# Two limits of a melting front

A phase-change memory cell is reset by melting a dome of chalcogenide around a small heater contact, then quenching it to glass. How far does the melt reach at a given current $I$? The figure answers for a steady, hemispherical model with constant resistivity and conductivity, using values typical of Ge-Sb-Te and its relatives.

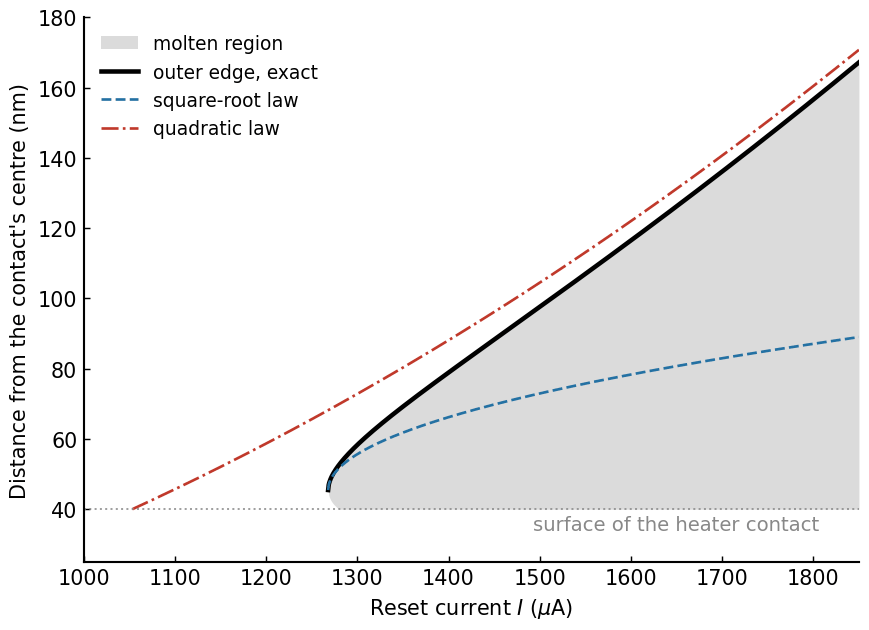

## Near onset: the shape of a maximum

Heat leaks back through the heater, so the hottest shell lies slightly outside the contact, at radius $r_p$. This is where the black curve begins, at the melting current $I_m$. Any smooth maximum is parabolic at its top, and a melting point just below the top cuts it at a distance that grows as a square root:

$$r \approx r_p\left[1+\sqrt{2(I-I_m)/I_m}\right]$$

At 1300 µA this blue curve is only about 3 nm low, while the red one is some 14 nm high.

## Far above onset: the spreading of heat

Well outside the contact, the temperature rise falls nearly as $1/r$, with a strength proportional to the Joule heat, hence to $I^2$. The melting isotherm moves out accordingly:

$$r \approx r_p\left[2(I/I_m)^2-\tfrac12\right]$$

At the right edge of the figure, this red curve is within 4 nm of the black one, and the blue curve has lost almost half the radius. Followed down to the dotted line, however, red promises melt some 200 µA too early: it knows nothing of the maximum that must first reach the melting point.

## In between: keep both

Find the current at which black runs midway between blue and red. It lies less than a tenth above $I_m$, and there each law misses by about 10 nm. Here the full expression earns its place:

$$r = r_p\,(I/I_m)^2\left[1+\sqrt{1-(I_m/I)^2}\right]$$

The square-root law explains how the melt opens, and the quadratic law how it spreads. To set a thickness near the changeover, use the full expression.

The calculation behind this needed under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
